# Anomalous diffraction by a sphere: the van de Hulst formula

A sphere that is much larger than the wavelength, and whose refractive index is close to 1, has extinction and absorption efficiencies fixed by two numbers: the phase shift and the optical depth along its diameter. We derive these efficiencies from Maxwell's equations by writing the cross sections as integrals over the field inside the grain, finding that field, and integrating over the sphere.

## 1. Conventions

We use SI units and complex fields with the time factor $e^{-i\omega t}$. A grain of radius $a$ is centred at the origin in vacuum, and $k=\omega/c$ is the vacuum wave number. The incident wave is

$$\mathbf E_{\rm inc}=E_0\,\mathbf e\,e^{ikz},$$

where $\mathbf e$ is a real unit vector perpendicular to the $z$ axis. Its irradiance is $I_0=\tfrac12\varepsilon_0c|E_0|^2$.

The grain has the complex refractive index $m$. A plane wave $e^{imkz}$ in this material has an amplitude proportional to $e^{-kz\,\mathrm{Im}\,m}$, so absorption corresponds to $\mathrm{Im}\,m>0$. We assume $\mathrm{Im}\,m\ge0$ throughout.

The time-averaged powers absorbed and scattered by the grain are $P_{\rm abs}$ and $P_{\rm sca}$, and the extinguished power is their sum $P_{\rm ext}$. Each power defines a cross section $C=P/I_0$ and an efficiency $Q=C/(\pi a^2)$.

The dimensionless parameters are

$$x=ka,\qquad \rho=2x(\mathrm{Re}\,m-1),\qquad w=4x\,\mathrm{Im}\,m,$$

$$s=-2ix(m-1)=\frac w2-i\rho. \tag{1}$$

Over a path $2a$, a plane wave in the material acquires, relative to a wave in vacuum, the factor $e^{2ika(m-1)}=e^{-s}=e^{i\rho}e^{-w/2}$. Thus $\rho$ is the phase shift along a diameter and $w$ is the optical depth for intensity along a diameter. For real $m$, the definition reduces to $\rho=2x(m-1)$.

Positions are measured in units of the radius: $\mathbf R=\mathbf r/a=(\mathbf b,Z)$, with $Z=z/a$ and the two-dimensional transverse vector $\mathbf b$.

## 2. Premises

**P1. Medium.** The grain is linear, isotropic and nonmagnetic, with a local response and no free charge. Its relative permittivity is

$$\varepsilon=1+(m^2-1)f(\mathbf R), \tag{2}$$

where the profile $f$ is smooth, satisfies $0\le f\le1$, and vanishes outside a bounded region.

**P2. Large grain, weak contrast.** We take the limit $x\to\infty$ at fixed $s$ and fixed $f$. By (1), $|m-1|=|s|/(2x)$, so this limit expresses the two conditions $x\gg1$ and $|m-1|\ll1$ without requiring $\rho$ or $w$ to be small.

**P3. Slowly varying envelope.** Write the total field as

$$\mathbf E=E_0\,e^{ixZ}\,\mathbf U(\mathbf R). \tag{3}$$

Let $D$ be a fixed cylinder, parallel to the $Z$ axis and with end faces at $Z_0<Z_1$, that contains the region where $f\neq0$. We assume that $\mathbf U$ and its first and second derivatives with respect to $\mathbf R$ stay bounded in $D$ as $x\to\infty$. We also assume that $\mathbf U$ tends uniformly to $\mathbf e$ on the upstream face $Z=Z_0$, so that the wave arrives there as the incident wave.

**P4. Sharp surface.** After the limit $x\to\infty$, the profile tends to that of a homogeneous sphere: $f=1$ for $|\mathbf R|<1$ and $f=0$ for $|\mathbf R|>1$. This order of limits is part of the premise.

These four premises define the anomalous diffraction approximation as used here, and they are the range of validity of the results.

## 3. Cross sections as volume integrals

Under P1, Maxwell's curl equations can be written as

$$\nabla\times\mathbf E=i\omega\mu_0\mathbf H,\qquad \nabla\times\mathbf H=-i\omega\varepsilon_0\mathbf E+\mathbf J,$$

with the polarization current

$$\mathbf J=-i\omega\varepsilon_0(\varepsilon-1)\mathbf E. \tag{4}$$

The incident field solves the same equations with $\mathbf J=0$. By subtraction, the scattered field $\mathbf E_{\rm sca}=\mathbf E-\mathbf E_{\rm inc}$ is the outgoing field that the current $\mathbf J$ radiates in vacuum.

Poynting's theorem for time-harmonic fields states that the mean power flowing into a closed surface equals the mean work done per unit time on the currents inside it. Apply it on a surface enclosing the grain, first to the total field and then to the scattered field. The net inflow of the total field is the absorbed power, and the outflow of the scattered field is the scattered power:

$$P_{\rm abs}=\frac12\,\mathrm{Re}\int\mathbf J\cdot\mathbf E^*\,dV,\qquad P_{\rm sca}=-\frac12\,\mathrm{Re}\int\mathbf J\cdot\mathbf E_{\rm sca}^*\,dV.$$

Since $\mathbf E-\mathbf E_{\rm sca}=\mathbf E_{\rm inc}$, their sum is

$$P_{\rm ext}=\frac12\,\mathrm{Re}\int\mathbf J\cdot\mathbf E_{\rm inc}^*\,dV.$$

Now insert (3) and (4) and use $\mathrm{Re}(-iA)=\mathrm{Im}\,A$ for any complex $A$. The carrier $e^{ixZ}$ cancels against its conjugate in both $P_{\rm ext}$ and $P_{\rm abs}$. Division by $I_0$ turns the prefactor $\tfrac12\omega\varepsilon_0|E_0|^2$ into $k$. With $dV=a^3d^3R$, division by $\pi a^2$ then gives

$$Q_{\rm ext}=\frac x\pi\,\mathrm{Im}\int(\varepsilon-1)\,\mathbf e\cdot\mathbf U\,d^3R,\qquad Q_{\rm abs}=\frac x\pi\int\mathrm{Im}\,\varepsilon\;|\mathbf U|^2\,d^3R. \tag{5}$$

Both integrands vanish where $f=0$. It is therefore enough to know the envelope inside $D$.

## 4. The equation for the envelope

Eliminating $\mathbf H$ from the curl equations gives $\nabla\times\nabla\times\mathbf E=k^2\varepsilon\mathbf E$. The divergence of a curl vanishes, so $\nabla\cdot(\varepsilon\mathbf E)=0$, which is the same as $\nabla\cdot\mathbf E=-\mathbf E\cdot\nabla\ln\varepsilon$. The logarithm is well defined for large $x$ because $\varepsilon\to1$ under P2. With the identity $\nabla\times\nabla\times\mathbf E=\nabla(\nabla\cdot\mathbf E)-\nabla^2\mathbf E$ we obtain

$$\nabla^2\mathbf E+k^2\varepsilon\mathbf E+\nabla(\mathbf E\cdot\nabla\ln\varepsilon)=0. \tag{6}$$

Multiply (6) by $a^2$, and from here on let $\nabla$ act on $\mathbf R$. This replaces $k$ by $x$. Moving the carrier of (3) through a gradient replaces $\nabla$ by $\nabla+ix\hat{\mathbf z}$, and hence $\nabla^2$ by $\nabla^2+2ix\,\partial_Z-x^2$. Therefore

$$\nabla^2\mathbf U+2ix\,\partial_Z\mathbf U+x^2(\varepsilon-1)\mathbf U+(\nabla+ix\hat{\mathbf z})(\mathbf U\cdot\nabla\ln\varepsilon)=0. \tag{7}$$

From (1), $m=1+is/(2x)$. Squaring this and using (2),

$$x^2(\varepsilon-1)=\left(isx-\frac{s^2}{4}\right)f. \tag{8}$$

Insert (8) into (7), divide by $2ix$, and collect on the right the terms that carry a factor $1/x$:

$$\partial_Z\mathbf U+\frac s2f\,\mathbf U=\frac{\mathbf G}{x}, \tag{9}$$

$$\mathbf G=\frac i2\left[\nabla^2\mathbf U-\frac{s^2}{4}f\,\mathbf U+(\nabla+ix\hat{\mathbf z})(\mathbf U\cdot\nabla\ln\varepsilon)\right].$$

The vector $\mathbf G$ stays bounded as $x\to\infty$. Its first two terms are bounded by P2 and P3. The third contains an explicit factor $x$, but (8) gives

$$x\,\nabla\ln\varepsilon=\left(is-\frac{s^2}{4x}\right)\frac{\nabla f}{\varepsilon}.$$

This expression and its derivatives are bounded because $f$ is fixed and smooth, so the third term is bounded too.

## 5. The field along straight lines

Equation (9) can be integrated along each line of constant $\mathbf b$. Define the length of material traversed, in units of $a$, as

$$L(\mathbf b,Z)=\int_{Z_0}^{Z}f(\mathbf b,Z')\,dZ'.$$

Multiplying (9) by $e^{sL/2}$ turns its left side into $\partial_Z(e^{sL/2}\mathbf U)$. Integration from the upstream face gives, with the argument $\mathbf b$ suppressed,

$$\mathbf U(Z)=e^{-sL(Z)/2}\,\mathbf U(Z_0)+\frac1x\int_{Z_0}^{Z}e^{-s[L(Z)-L(Z')]/2}\,\mathbf G(Z')\,dZ'.$$

Because $\mathrm{Re}\,s=w/2\ge0$ and $L$ does not decrease with $Z$, the exponential under the integral has modulus at most 1. The last term is thus no larger in modulus than $(Z_1-Z_0)\max|\mathbf G|/x$, which tends to zero. By P3, $\mathbf U(Z_0)\to\mathbf e$. Hence, uniformly in $D$,

$$\mathbf U\to\mathbf e\,u,\qquad u=e^{-sL/2}. \tag{10}$$

In this limit the wave keeps its polarization, and its phase and amplitude at a point are set by the material on the straight line upstream of that point. Differentiating $u$ and $|u|^2=e^{-wL/2}$ gives

$$\partial_Zu=-\frac s2f\,u,\qquad \partial_Z|u|^2=-\frac w2f\,|u|^2. \tag{11}$$

On the upstream face $u=1$. Its value on the downstream face defines the transmission factor $t(\mathbf b)=u(\mathbf b,Z_1)$.

## 6. Efficiencies as integrals over the projected area

By (8), $x(\varepsilon-1)\to isf$, and therefore $x\,\mathrm{Im}\,\varepsilon\to(w/2)f$. The convergence in (10) is uniform on a bounded region, so the limit may be taken under the integrals in (5). With $\mathrm{Im}(iA)=\mathrm{Re}\,A$,

$$Q_{\rm ext}=\frac1\pi\,\mathrm{Re}\int sf\,u\,d^3R,\qquad Q_{\rm abs}=\frac1\pi\int\frac w2f\,|u|^2\,d^3R.$$

According to (11), the first integrand is $-2\,\partial_Zu$ and the second is $-\partial_Z|u|^2$. The integrals over $Z$ reduce to the values on the two faces:

$$Q_{\rm ext}=\frac2\pi\,\mathrm{Re}\int(1-t)\,d^2b,\qquad Q_{\rm abs}=\frac1\pi\int\left(1-|t|^2\right)d^2b. \tag{12}$$

The scattering efficiency is their difference. Since $2\,\mathrm{Re}(1-t)-(1-|t|^2)=|1-t|^2$,

$$Q_{\rm sca}=\frac1\pi\int|1-t|^2\,d^2b. \tag{13}$$

A line contributes to absorption through the intensity it loses, and to scattering through the change of its complex amplitude. A pure phase shift, with $|t|=1$ and $t\ne1$, therefore scatters without absorbing. Lines that miss the grain have $t=1$ and contribute nothing.

## 7. Integration over the sphere

We now apply P4. Since $|t|\le1$, the integrands in (12) and (13) are bounded, and the dominated convergence theorem lets us insert the sharp profile. A line at distance $b=|\mathbf b|<1$ from the axis enters the sphere at $Z=-\tau$ and leaves it at $Z=\tau$, where

$$\tau=\sqrt{1-b^2}.$$

The traversed length is $L=2\tau$, and (10) gives $t=e^{-s\tau}$.

The integrands do not depend on the azimuth, so $d^2b$ becomes $2\pi b\,db$. From $\tau^2=1-b^2$ we have $b\,db=-\tau\,d\tau$, with $\tau$ running from 1 to 0 as $b$ runs from 0 to 1. Each integral $\pi^{-1}\int d^2b$ over the disc becomes $2\int_0^1\tau\,d\tau$. Both efficiencies in (12) are then expressed through one function,

$$K(s)=\int_0^1\left(1-e^{-s\tau}\right)\tau\,d\tau, \tag{14}$$

in the form

$$\frac{Q_{\rm ext}}{4}=\mathrm{Re}\,K(s),\qquad \frac{Q_{\rm abs}}{2}=K(w). \tag{15}$$

The second relation uses $|t|^2=e^{-w\tau}$. For $s\neq0$, integration by parts gives

$$\int_0^1\tau e^{-s\tau}d\tau=-\frac{e^{-s}}{s}+\frac1s\int_0^1e^{-s\tau}d\tau=-\frac{e^{-s}}{s}+\frac{1-e^{-s}}{s^2}.$$

Subtracting this from $\int_0^1\tau\,d\tau=\tfrac12$,

$$K(s)=\frac12+\frac{e^{-s}}{s}+\frac{e^{-s}-1}{s^2}. \tag{16}$$

### Nonabsorbing sphere

For real $m$ we have $w=0$ and $s=-i\rho$. The second term of (16) becomes $ie^{i\rho}/\rho$, with real part $-\sin\rho/\rho$. The third becomes $(1-e^{i\rho})/\rho^2$, with real part $(1-\cos\rho)/\rho^2$. Equation (15) then gives **van de Hulst's formula**,

$$\boxed{Q_{\rm ext}=2-\frac4\rho\sin\rho+\frac4{\rho^2}(1-\cos\rho)} \tag{17}$$

Here $Q_{\rm abs}=0$, because $K(0)=0$ by (14), and so $Q_{\rm sca}=Q_{\rm ext}$.

### Absorbing sphere

Evaluating (16) at the real argument $w>0$ gives

$$\boxed{Q_{\rm abs}=1+\frac{2e^{-w}}{w}+\frac{2\left(e^{-w}-1\right)}{w^2}} \tag{18}$$

which is independent of $\rho$. For the extinction, write $s=|s|e^{-i\psi}$ with $|s|=\sqrt{\rho^2+w^2/4}$ and $\psi=\arctan(2\rho/w)$. Then $e^{-s}/s=e^{-w/2}e^{i(\rho+\psi)}/|s|$ and $1/s^2=e^{2i\psi}/|s|^2$. Taking real parts in (16),

$$Q_{\rm ext}=2+\frac{4e^{-w/2}}{|s|}\cos(\rho+\psi)+\frac{4}{|s|^2}\left[e^{-w/2}\cos(\rho+2\psi)-\cos2\psi\right]. \tag{19}$$

Reversing the sign of $\rho$ reverses that of $\psi$ and leaves (17), (18) and (19) unchanged. A sphere with $\mathrm{Re}\,m$ below 1 has the same efficiencies as one with $\mathrm{Re}\,m$ above 1 by the same amount, at equal $x$ and $\mathrm{Im}\,m$.

## 8. Consequences

The limits in this section are taken in $s$, after the limit of P2.

### Small phase shift and optical depth

Expanding the exponential in (14) and integrating term by term,

$$K(s)=\sum_{n=1}^\infty\frac{(-1)^{n+1}s^n}{n!\,(n+2)}=\frac s3-\frac{s^2}{8}+\frac{s^3}{30}-\dots$$

With $\mathrm{Re}\,s^2=w^2/4-\rho^2$, equation (15) gives to second order

$$Q_{\rm ext}\simeq\frac{2w}{3}+\frac{\rho^2}{2}-\frac{w^2}{8},\qquad Q_{\rm abs}\simeq\frac{2w}{3}-\frac{w^2}{4},\qquad Q_{\rm sca}\simeq\frac{|s|^2}{2}. \tag{20}$$

The leading terms correspond to $C_{\rm abs}=2k\,\mathrm{Im}\,m\cdot\tfrac43\pi a^3$ and $C_{\rm sca}=2\pi k^2|m-1|^2a^4$. In this regime the absorption cross section is proportional to the volume, and the scattering cross section to the fourth power of the radius.

### Large phase shift or optical depth

Since $|e^{-s}|\le1$, equation (16) implies

$$|Q_{\rm ext}-2|\le\frac4{|s|}+\frac8{|s|^2}. \tag{21}$$

The extinction cross section therefore tends to twice the geometrical cross section as $|s|\to\infty$, with or without absorption. The absorption efficiency rises monotonically with $w$, because $K'(w)=\int_0^1\tau^2e^{-w\tau}d\tau$ is positive, and by (18) it tends to 1. For $w\to\infty$ it follows that $Q_{\rm sca}\to1$: an opaque sphere absorbs the power falling on its projected area and scatters an equal power.

### First maximum of the nonabsorbing sphere

By the symmetry in $\rho$ we may take $\rho>0$. Differentiating (17),

$$\frac{dQ_{\rm ext}}{d\rho}=\frac{4g(\rho)}{\rho^3},\qquad g(\rho)=2\rho\sin\rho-\rho^2\cos\rho-2(1-\cos\rho).$$

The function $g$ satisfies $g(0)=0$ and $g'(\rho)=\rho^2\sin\rho$. It rises on $(0,\pi)$ to $g(\pi)=\pi^2-4>0$ and then falls on $(\pi,2\pi)$ to $g(2\pi)=-4\pi^2<0$. It thus has a single zero $\rho_1$ in $(0,2\pi)$, lying between $\pi$ and $2\pi$, where it changes from positive to negative. This zero is the first maximum of the extinction. Solving $g(\rho_1)=0$ numerically gives

**$\rho_1$ = 4.09, with $Q_{\rm ext}(\rho_1)$ = 3.17.**

For $\rho\ge2\pi$, the bound (21) limits $Q_{\rm ext}$ to $2+2/\pi+2/\pi^2$, which equals 2.84 and lies below this value. The first maximum is therefore also the highest.

## 9. Numerical illustration: a model silicate grain at 1 keV

Take a spherical grain of a model silicate dielectric in vacuum, illuminated by x-rays of photon energy 1 keV. The wave number is the photon energy divided by $\hbar c$, so $k$ = 5.07 nm⁻¹ and the wavelength is 1.24 nm. Write the index as

$$m=1-\delta+i\beta,$$

with the assumed model parameters $\delta$ = 0.0007 and $\beta$ = 0.0001. All the numbers below belong to this model and are values of the limiting formulas (17) to (19). The contrast is $|m-1|$ = 7.07 × 10⁻⁴, and the smallest grain considered has $x$ = 101, in keeping with the conditions $|m-1|\ll1$ and $x\gg1$ of P2.

From (1), $\rho=-2x\delta$ and $w=4x\beta$. The phase shift is negative because $\mathrm{Re}\,m<1$.

For a radius of 600 nm we find $x$ = 3041, $\rho$ = −4.26 and $w$ = 1.22. These give $|s|$ = 4.30 and $\psi$ = −1.43 rad. Equation (19) yields $Q_{\rm ext}$ = 2.71, equation (18) yields $Q_{\rm abs}$ = 0.536, and their difference is $Q_{\rm sca}$ = 2.17. The extinction cross section is $\pi a^2Q_{\rm ext}$ = 3.06 × 10⁻⁸ cm².

The table repeats this calculation for a range of radii. Its last column is (17), the extinction of a grain with the same $\delta$ and with $\beta=0$.

| $a$ (nm) | $\rho$ | $w$ | $Q_{\rm ext}$ | $Q_{\rm abs}$ | $Q_{\rm sca}$ | $Q_{\rm ext}$ for $\beta=0$ |
|---|---|---|---|---|---|---|
| 20 | −0.142 | 0.0405 | 0.0367 | 0.0266 | 0.0101 | 0.0101 |
| 100 | −0.709 | 0.203 | 0.356 | 0.125 | 0.230 | 0.245 |
| 300 | −2.13 | 0.608 | 1.75 | 0.326 | 1.42 | 1.76 |
| 600 | −4.26 | 1.22 | 2.71 | 0.536 | 2.17 | 3.16 |
| 1200 | −8.51 | 2.43 | 1.94 | 0.764 | 1.17 | 1.72 |
| 3000 | −21.3 | 6.08 | 2.00 | 0.947 | 1.06 | 1.89 |

The smallest grain absorbs more than it scatters. For it, the expansions (20) give $Q_{\rm abs}\simeq$ 0.0266 and $Q_{\rm sca}\simeq$ 0.0103. At the other five radii scattering exceeds absorption. For the largest grain, $Q_{\rm abs}$ and $Q_{\rm sca}$ each lie within a tenth of their opaque limit of 1.

The oscillation of $Q_{\rm ext}$ about 2 dies out quickly in the absorbing grain, while it persists to the largest radii for $\beta=0$. The figure shows this by plotting (17) to (19) against the radius on a logarithmic axis, at a photon energy of 1 keV with $\delta$ = 0.0007 and, for the absorbing grain, $\beta$ = 0.0001. The absorption efficiency rises monotonically towards 1, whereas $Q_{\rm sca}=Q_{\rm ext}-Q_{\rm abs}$ passes through a peak and approaches the same limit from above.

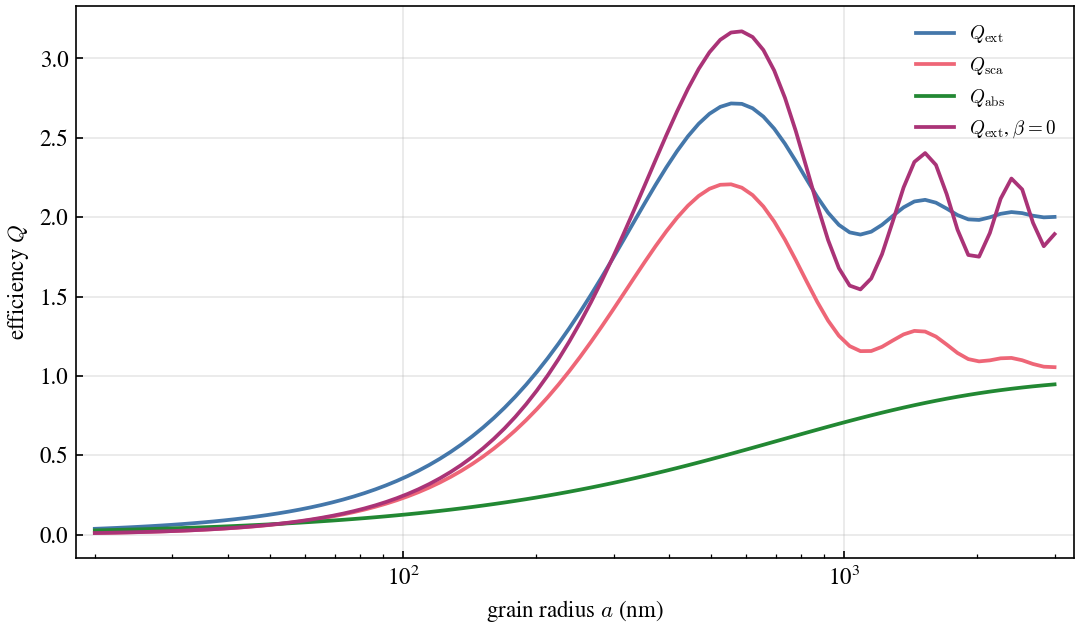

With $\beta=0$, the first maximum of the extinction falls at the radius $a=\rho_1/(2k\delta)$ = 576 nm. With absorption, $w=2(\beta/\delta)|\rho|$ grows together with the radius. Solving $dQ_{\rm ext}/da=0$ for (19) along this line places the corresponding maximum at 567 nm. Absorption lowers its height from 3.17 to 2.72.